\section{The Cauchy problem for the free Klein--Gordon equation in $1+1$ dimensions}
\label{app:cauchy}

Units with $\hbar=c=1$ are used, so that $m>0$ is both an inverse length and an angular frequency. The field $\phi(x,t)$ is real and obeys
\begin{equation}
\partial_t^2\phi-\partial_x^2\phi+m^2\phi=0,\qquad
\phi(x,0)=\phi_0(x),\quad \partial_t\phi(x,0)=\phi_1(x).
\label{eq:kg}
\end{equation}
The data $\phi_0$ and $\phi_1$ are four times continuously differentiable and vanish for $|x|>b$. Times are positive, $\theta$ is the unit step, and a star denotes convolution in $x$. The Fourier convention is $\hat f(k)=\int e^{-ikx}f(x)\,dx$. The claim to be derived is
\begin{equation}
\phi(\cdot,t)=R_t*\phi_1+\partial_t\,(R_t*\phi_0),\qquad
R_t(x)=\tfrac12 J_0\!\left(m\sqrt{t^2-x^2}\right)\theta(t-|x|).
\label{eq:claim}
\end{equation}

\subsection{Uniqueness and domain of dependence}

Let $\phi$ be a twice continuously differentiable solution, and define the energy density $e=\frac12[(\partial_t\phi)^2+(\partial_x\phi)^2+m^2\phi^2]$. Equation~\eqref{eq:kg} gives $\partial_t e=\partial_x(\partial_t\phi\,\partial_x\phi)$. Fix a point $(x,t)$ and let $E(s)$ be the integral of $e(y,s)$ over $|y-x|\le t-s$, with $0\le s\le t$. Both ends of this interval move inward at unit speed, hence
\begin{equation}
\frac{dE}{ds}=\bigl[\partial_t\phi\,\partial_x\phi-e\bigr]_{y=x+t-s}
-\bigl[\partial_t\phi\,\partial_x\phi+e\bigr]_{y=x-t+s}\le 0,
\label{eq:energy}
\end{equation}
because $|\partial_t\phi\,\partial_x\phi|\le e$. If the data vanish on $[x-t,x+t]$, then $E(0)=0$. Since $E\ge0$, it follows that $E(s)=0$ throughout, and $\phi$ vanishes in the triangle, including its apex by continuity. Applied to the difference of two solutions, this shows that $\phi(x,t)$ is fixed by the data on $[x-t,x+t]$.

\subsection{Solution in Fourier space}

With $\omega=\sqrt{k^2+m^2}$, the transform of Eq.~\eqref{eq:kg} is $\partial_t^2\hat\phi=-\omega^2\hat\phi$, solved by
\begin{equation}
\hat\phi(k,t)=\cos(\omega t)\,\hat\phi_0(k)+\frac{\sin\omega t}{\omega}\,\hat\phi_1(k).
\label{eq:fourier}
\end{equation}
Four integrations by parts show that $\hat\phi_0$ and $\hat\phi_1$ are $O(|k|^{-4})$ at large $|k|$. The inverse transform may therefore be differentiated twice under the integral, and it is a twice continuously differentiable solution with the required data. By the preceding subsection it is the only one.

It remains to find the function whose transform is $\sin(\omega t)/\omega$. Expand the Bessel function and the cosine in
\begin{equation}
\hat R_t(k)=\frac12\int_{-t}^{t}J_0\!\left(m\sqrt{t^2-x^2}\right)\cos(kx)\,dx
\label{eq:rhat}
\end{equation}
in their power series. The double series converges absolutely and uniformly on $[-t,t]$, so it can be integrated term by term and rearranged. The substitution $x^2=t^2u$ gives
\begin{equation}
\int_{-t}^{t}x^{2l}(t^2-x^2)^n\,dx=t^{2n+2l+1}\,
\frac{\Gamma(l+\frac12)\,n!}{\Gamma(n+l+\frac32)}.
\label{eq:beta}
\end{equation}
Insert $\Gamma(l+\frac12)=\sqrt\pi\,(2l)!/(4^l\,l!)$ and $\Gamma(N+\frac32)=\sqrt\pi\,(2N+1)!/(2\cdot4^N N!)$ with $N=n+l$. The coefficients combine to
\begin{equation}
\frac12\,\frac{(-1)^{n}m^{2n}}{4^n(n!)^2}\,\frac{(-1)^l k^{2l}}{(2l)!}\,
\frac{\Gamma(l+\frac12)\,n!}{\Gamma(N+\frac32)}
=\frac{(-1)^N}{(2N+1)!}\,\frac{N!}{n!\,l!}\,m^{2n}k^{2l}.
\label{eq:coeff}
\end{equation}
At fixed $N$ the binomial theorem sums the last factors to $(m^2+k^2)^N=\omega^{2N}$, and therefore
\begin{equation}
\hat R_t(k)=\sum_{N=0}^{\infty}\frac{(-1)^N\omega^{2N}t^{2N+1}}{(2N+1)!}
=\frac{\sin\omega t}{\omega}.
\label{eq:result}
\end{equation}
The convolution theorem turns the second term of Eq.~\eqref{eq:fourier} into $R_t*\phi_1$. The first term is the time derivative of $\hat R_t\hat\phi_0$, which gives $\partial_t(R_t*\phi_0)$. This proves Eq.~\eqref{eq:claim}.

\subsection{Failure of Huygens' principle}

Write $s=\sqrt{t^2-(x-y)^2}$. Differentiating the limits and the integrand of $R_t*\phi_0$, with $J_0'=-J_1$, gives
\begin{equation}
\begin{aligned}
\phi(x,t)={}&\tfrac12\bigl[\phi_0(x+t)+\phi_0(x-t)\bigr]
+\tfrac12\int_{x-t}^{x+t}J_0(ms)\,\phi_1(y)\,dy\\
&-\frac{mt}{2}\int_{x-t}^{x+t}\frac{J_1(ms)}{s}\,\phi_0(y)\,dy .
\end{aligned}
\label{eq:explicit}
\end{equation}
Huygens' principle in its strict form would let $\phi(x,t)$ depend on data at $x\pm t$ alone, and the field would vanish for $t>|x|+b$. In Eq.~\eqref{eq:explicit} the boundary terms do vanish at such times, but the two integrals then cover the whole support of the data. For $m\to0$ the last integral drops out and the other becomes the constant $\frac12\int\phi_1\,dy$. In $1+1$ dimensions the principle thus fails for $\phi_1$ even without mass; the mass extends the failure to $\phi_0$.

The late wake follows at fixed $x$. Let $A_0=\int\phi_0\,dy$ and $A_1=\int\phi_1\,dy$. On the support of the data $0\le t-s\le(x-y)^2/t$. The derivatives of $J_0(z)$ and $J_1(z)$ are $O(z^{-1/2})$, so replacing $s$ by $t$ changes the integrals, with their prefactors, by $O(t^{-3/2})$. With $J_\nu(z)=\sqrt{2/(\pi z)}\,\cos(z-\nu\pi/2-\pi/4)+O(z^{-3/2})$,
\begin{equation}
\phi(x,t)=\sqrt{\frac{m}{2\pi t}}\left[A_0\cos\!\left(mt+\frac{\pi}{4}\right)
+\frac{A_1}{m}\sin\!\left(mt+\frac{\pi}{4}\right)\right]+O(t^{-3/2}).
\label{eq:wake}
\end{equation}
The wake oscillates at angular frequency $m$ and decays as $t^{-1/2}$ unless $A_0=A_1=0$, in which case it is $O(t^{-3/2})$.

In $d$ space dimensions take smooth data of compact support. Equation~\eqref{eq:fourier} holds with $\omega=\sqrt{|\mathbf k|^2+m^2}$, and the transforms decrease faster than any power. The gradient $\mathbf k/\omega$ of the phase vanishes at $\mathbf k=0$ alone, where the matrix of second derivatives of $\omega$ is $\delta_{ij}/m$. The stationary-phase theorem then gives, for smooth and rapidly decreasing $g$,
\begin{equation}
\int\!\frac{d^dk}{(2\pi)^d}\,g(\mathbf k)\,e^{\pm i\omega t}
=\left(\frac{m}{2\pi t}\right)^{d/2}e^{\pm i(mt+\pi d/4)}g(0)+O(t^{-d/2-1}).
\label{eq:statphase}
\end{equation}
At fixed position, with $A_0$ and $A_1$ now integrals over $d$-dimensional space,
\begin{equation}
\phi=\left(\frac{m}{2\pi t}\right)^{d/2}\left[A_0\cos\!\left(mt+\frac{\pi d}{4}\right)
+\frac{A_1}{m}\sin\!\left(mt+\frac{\pi d}{4}\right)\right]+O(t^{-d/2-1}).
\label{eq:waked}
\end{equation}
The decay is $t^{-d/2}$ unless both integrals vanish, and $d=1$ reproduces Eq.~\eqref{eq:wake}.

\subsection{Illustration: a ladder line with shunt inductors}

Consider a model on-chip ladder without losses. Neighbouring nodes, a distance $a$ apart, are joined by inductors $L$; each node is connected to ground by a capacitor $C$ and an inductor $L_s$ in parallel. Differentiating Kirchhoff's current law at node $n$ in time gives
\begin{equation}
C\,\ddot V_n=\frac{V_{n+1}-2V_n+V_{n-1}}{L}-\frac{V_n}{L_s}.
\label{eq:ladder}
\end{equation}
In the continuum model $V_n=V(na,t)$ and the second difference is replaced by $a^2\partial_x^2V$. Then
\begin{equation}
\partial_t^2V=v^2\partial_x^2V-\omega_0^2V,\qquad
v=\frac{a}{\sqrt{LC}},\qquad \omega_0=\frac{1}{\sqrt{L_sC}},
\label{eq:line}
\end{equation}
which is Eq.~\eqref{eq:kg} in the coordinate $\xi=x/v$, with $m$ replaced by $\omega_0$.

The assumed parameters are $a=$ 0.05 mm, $L=$ 0.1 nH, $C=$ 0.04 pF and $L_s=$ 2.5 nH. They give $v=$ 2.50 × 10⁷ m/s and $\omega_0=$ 100 rad/ns. At $t=0$ all inductor currents are zero, so $\partial_tV=0$, and the voltage is $V_0\cos^6(\pi x/2w)$ for $|x|\le w=5a$ and zero elsewhere, with $V_0=$ 100 mV. This pulse has the required four continuous derivatives.

With $z=\omega_0t$ and $\beta=\omega_0w/v$, Eq.~\eqref{eq:explicit} gives at the origin, for $t>w/v$,
\begin{equation}
V(0,t)=-\frac{V_0\beta z}{2}\int_{-1}^{1}
\frac{J_1\!\left(\sqrt{z^2-\beta^2u^2}\right)}{\sqrt{z^2-\beta^2u^2}}\,
\cos^6\!\frac{\pi u}{2}\,du .
\label{eq:vnum}
\end{equation}
The pulse has left the origin after $w/v=$ 10.0 ps. At $t=$ 210 ps, where $z=$ 21.0, Eq.~\eqref{eq:vnum} yields $V(0,t)=$ −5.35 mV. Since $\int_{-1}^{1}\cos^6(\pi u/2)\,du=5/8$, the leading term of Eq.~\eqref{eq:wake} is
\begin{equation}
V(0,t)\simeq\frac{5\beta V_0}{8\sqrt{2\pi z}}\cos\!\left(z+\frac{\pi}{4}\right),
\label{eq:vasym}
\end{equation}
or −5.33 mV, which agrees with the integral to within 2 per cent.

The integral and its leading term differ most soon after the pulse has left the origin, and they draw together as the oscillation decays. Both are plotted as $V(0,t)$ against time for the continuum model, with $V_0=$ 100 mV, $\omega_0=$ 100 rad/ns and $w/v=$ 10.0 ps held fixed.

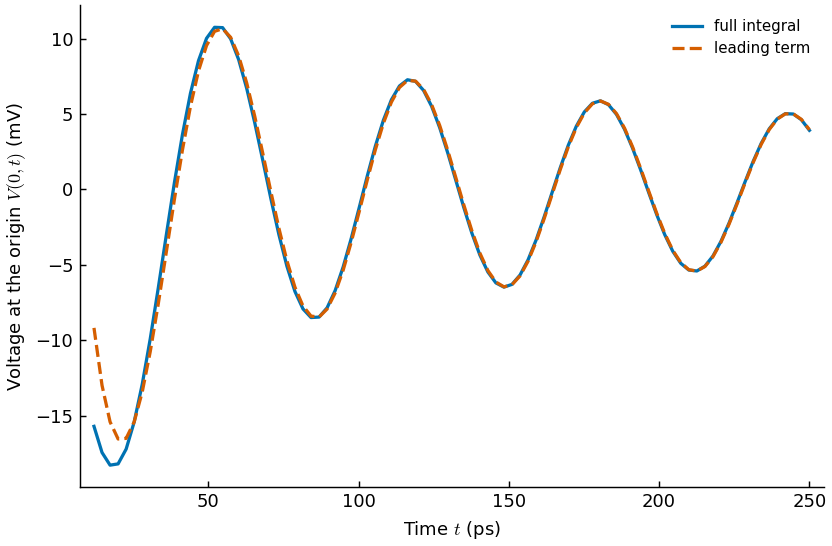

The discrete equations provide a check on the continuum step. Close the ladder into a ring of $M=$ 150 cells. Its Fourier modes have phase advance $2\pi k/M$ per cell, and the same initial pulse gives
\begin{equation}
\begin{aligned}
V_{n=0}(t)&=\frac1M\sum_{k=0}^{M-1}\cos(\Omega_kt)\sum_{j=-4}^{4}V_j(0)\cos\frac{2\pi kj}{M},\\
\Omega_k&=\omega_0\sqrt{1+\frac{4L_s}{L}\sin^2\frac{\pi k}{M}} .
\end{aligned}
\label{eq:ring}
\end{equation}
In the continuum model a signal needs 290 ps to travel around the ring from the pulse edge to the origin, so by the domain of dependence the closure does not affect $V(0,t)$ at the chosen time. Equation~\eqref{eq:ring} yields −5.35 mV, equal to the continuum value to within half a per cent. Without the shunt inductors $\omega_0=0$, and Eq.~\eqref{eq:explicit} makes the continuum voltage at the origin zero at this time. The remaining voltage is the wake produced by the mass term.